Question: How do I get the scattering length and the Stoner point of a ⁶Li–⁴⁰K mixture from uncalibrated densities?

I have a uniform mixture of ⁶Li (species 1, mass m₁ = 6.015 amu) and ⁴⁰K (species 2, mass m₂ = 39.964 amu) at zero temperature, each in one internal state. The data below are made for the exercise. My imaging returns a reading x for each density, and the true density is n = λx, with one unknown factor λ common to both species.

In the first measurement, a radio-frequency pulse moves a K atom, at fixed momentum, from an internal state that interacts with nothing into the one that interacts with Li. The Li shifts the line by ν:

Li reading x (cm⁻³) | shift ν (Hz)
10¹² | 290
2.0 × 10¹² | 550
3.0 × 10¹² | 850
4.0 × 10¹² | 1110

Each shift has a standard error σ = 10 Hz.

In the second, both readings are x₀ = 4.0 × 10¹² cm⁻³, and I apply a weak, slowly varying potential to the Li alone in a small part of the cloud. Where the Li density rises, the K density falls, in the ratio

R = −δn₂/δn₁ = 0.315 ± 0.006.

For two spin states of equal mass, with Fermi wave number k_F and Fermi energy E_F, I know the results E/N = (3/5)E_F[1 + (10/(9π))k_F a] and χ = χ₀/(1 − 2k_F a/π). What replaces them for unequal masses? What scattering length a and what Stoner point follow from my data, and with what errors?

Answer

Your two measurements fix two different products, aλ and aλ^(1/3), so together they determine both a and λ.

The premises are a three-dimensional gas of unbound atoms at zero temperature, a zero-range s-wave interaction between Li and K, and an energy kept to first order in a. The response is calculated from the local densities. All inferred numbers belong to this model and your made-up data.

1. The pseudopotential

The relative motion of a Li–K pair has the reduced mass mᵣ = m₁m₂/M, where M = m₁ + m₂. At small separation r, write the s-wave function as

ψ = C/r + D + terms that vanish at r = 0.

The scattering length is defined by the boundary condition C = −aD, that is, ψ ∝ 1 − a/r. The Huang–Yang pseudopotential is

Vψ = g δ(r) ∂(rψ)/∂r, with g = 2πħ²a/mᵣ,   (1)

where δ(r) is the three-dimensional delta function.

Since ∇²(1/r) = −4πδ(r), the kinetic term −(ħ²/2mᵣ)∇²ψ contains (2πħ²/mᵣ)Cδ(r). The derivative in (1) removes the 1/r part of ψ and leaves gDδ(r). The two delta functions must cancel in the Schrödinger equation, which gives C = −aD, the required condition. For equal masses m, mᵣ = m/2 and g = 4πħ²a/m.

2. The first-order energy

The unperturbed state consists of two Fermi seas, with wave numbers kᵢ = (6π²nᵢ)^(1/3) and Fermi energies Eᵢ = ħ²kᵢ²/(2mᵢ). Averaging k² over a filled sphere gives a kinetic energy (3/5)Eᵢ per atom.

Plane waves are regular at r = 0, so (1) acts on them as gδ(r), and each Li–K pair in a volume Ω contributes g/Ω. Identical fermions have no contact energy, because their wave function vanishes when they coincide. The energy density is therefore

e = (3/5)(n₁E₁ + n₂E₂) + g n₁n₂.   (2)

For equal masses and n₁ = n₂ = k_F³/(6π²), the interaction energy per atom is gn₁/2 = (2/(3π))E_F k_F a. Factoring out (3/5)E_F gives the coefficient 10/(9π) in your formula.

3. Response and Stoner point

The chemical potentials ∂e/∂nᵢ are μ₁ = E₁ + gn₂ and μ₂ = E₂ + gn₁. In weak external potentials Uᵢ, the sums μᵢ + Uᵢ keep the values set by the rest of the cloud. To linear order,

A₁δn₁ + gδn₂ = −U₁,
gδn₁ + A₂δn₂ = −U₂,   (3)

with Aᵢ = dEᵢ/dnᵢ = 2π²ħ²/(mᵢkᵢ).

Define yᵢ = δnᵢ√Aᵢ and fᵢ = −Uᵢ/√Aᵢ. Then (3) becomes y₁ + sy₂ = f₁ and sy₁ + y₂ = f₂, where

s = g/√(A₁A₂) = a√(k₁k₂) M/(π√(m₁m₂)).   (4)

A drive with f₁ = −f₂ pushes the species apart and gives y₁ = −y₂ = f₁/(1 − s). Relative to its value χ₀ at a = 0, the susceptibility to this drive is

χ/χ₀ = 1/(1 − s).

For equal masses and densities, this drive is a Zeeman field and s = 2k_F a/π, so χ is your spin susceptibility.

The part of the energy change quadratic in the density changes is (y₁² + y₂² + 2sy₁y₂)/2, which is positive definite for |s| < 1. For a > 0, define the Stoner point as the place where the uniform state of (2) loses this local stability. It is s = 1, where χ diverges, and the critical scattering length a_c obeys

a_c√(k₁k₂) = π√(m₁m₂)/M.   (5)

The right side is π/2 for equal masses and 1.06 for ⁶Li–⁴⁰K.

4. Inverting the data

The pulse leaves the kinetic energy of the K atom unchanged and adds the interaction energy gn₁. With h = 2πħ, the shift is ν = gn₁/h, or

ν = bx, with b = ħaλ/mᵣ.

Minimizing Σ(νⱼ − bxⱼ)²/σ² over the slope gives

b = Σxⱼνⱼ/Σxⱼ² = 2.79 × 10⁻¹⁰ Hz cm³.

The minimum of the sum is 3.9, for 3 degrees of freedom. The first product is

P = aλ = mᵣb/ħ = 23.0 nm.

In the second measurement U₂ = 0, so the second line of (3) gives R = g/A₂ = ak₂M/(πm₁). The factor λ cancels in the measured ratio of density changes, but it enters k₂ = qλ^(1/3), where q = (6π²x₀)^(1/3). The second product is

Q = aλ^(1/3) = πm₁R/(Mq) = 20.9 nm.

For positive P and Q these two equations have one solution with λ > 0:

a = Q^(3/2)/P^(1/2) = 20.0 nm,
λ = (P/Q)^(3/2) = 1.15.   (6)

Each species in the second measurement thus has the density n = λx₀ = 4.61 × 10¹² cm⁻³, and k₁a = k₂a = 0.129.

At equal densities A₂/A₁ = m₁/m₂, so (4) reduces to

s = R√(m₁/m₂) = 0.122.   (7)

The Stoner parameter therefore follows from R and the masses, without the calibration. Since s ∝ a n^(1/3), the model reaches its Stoner point at a_c = a/s if the density is held fixed, or at n_c = n/s³ per species if a is held fixed.

The plot below shows, on logarithmic axes, the scattering length that each measurement implies for a trial value of λ, together with a_c from (5) at the fixed reading x₀. The lines a = P/λ and a = Q/λ^(1/3) have different slopes and cross once, at λ = 1.15 and a = 20.0 nm. The Stoner line runs parallel to the second of them, a factor 1/s = 8.2 above it, so the ratio a/a_c that follows from R is the same for every λ.

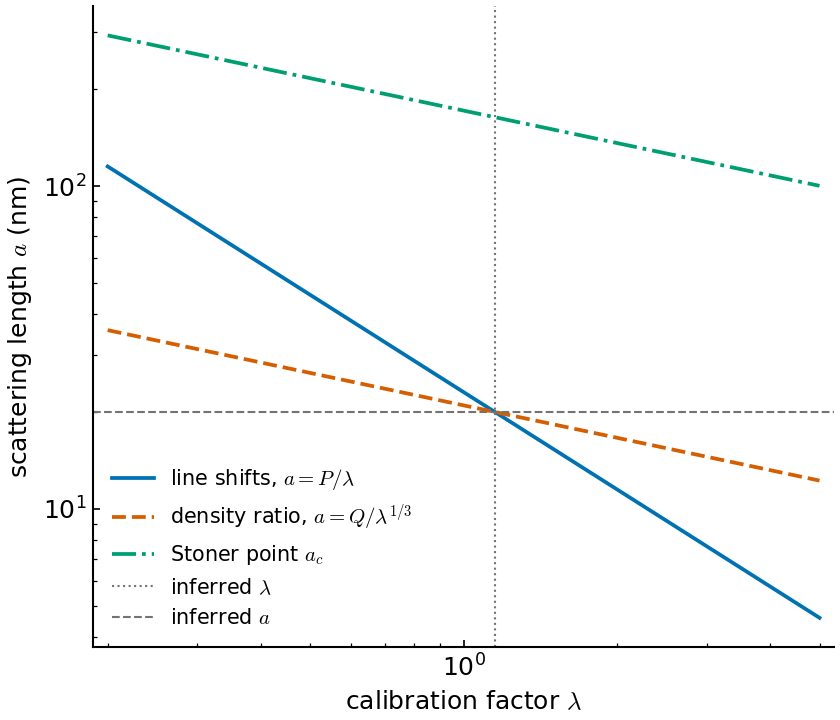

5. How the errors carry through

Take the errors of the four shifts and of R as independent, take the readings x as free of random error, and propagate to linear order. The slope is a linear combination of the shifts with weights xⱼ/Σx², so its variance is σ²/Σx². The relative standard errors of b and R are then

ε_b = 0.65 % and ε_R = 1.9 %.

Use P ∝ b, Q ∝ R, a_c ∝ λ^(−1/3) and n_c ∝ a⁻³. Logarithmic differentiation of (6) and (7) gives

δa/a = (3/2)δR/R − (1/2)δb/b,
δλ/λ = (3/2)(δb/b − δR/R),
δs/s = δR/R,
δa_c/a_c = (1/2)(δR/R − δb/b),
δn_c/n_c = −3δa/a.

Independent terms add in quadrature, so the relative errors of a and λ are

ε_a = (1/2)√(9ε_R² + ε_b²) and ε_λ = (3/2)√(ε_R² + ε_b²).

The absolute error of χ/χ₀ is sε_R/(1 − s)². The results are

a = (20.0 ± 0.6) nm,
λ = 1.152 ± 0.035,
s = 0.1222 ± 0.0023,
χ/χ₀ = 1.139 ± 0.003,
a_c = (163.3 ± 1.6) nm,
n_c = 2.5 × 10¹⁵ cm⁻³, with a relative error of 8.6 %.

The ratio R supplies 98.7 % of the variance of a, so a better R does more for a and n_c than better line shifts would.

The errors of a and λ come from the same data and are correlated. Multiplying the first two differentials and averaging gives their relative covariance,

Γ = −(9/4)ε_R² − (3/4)ε_b²,

and the correlation coefficient Γ/(ε_a ε_λ) = -0.98. For s ∝ aλ^(1/3), the relative variance is ε_a² + ε_λ²/9 + (2/3)Γ. Dropping Γ would assign s an error of 3.0 %. Keeping it cancels the terms in ε_b² and leaves ε_R², so the error of s is 1.9 %, in agreement with (7).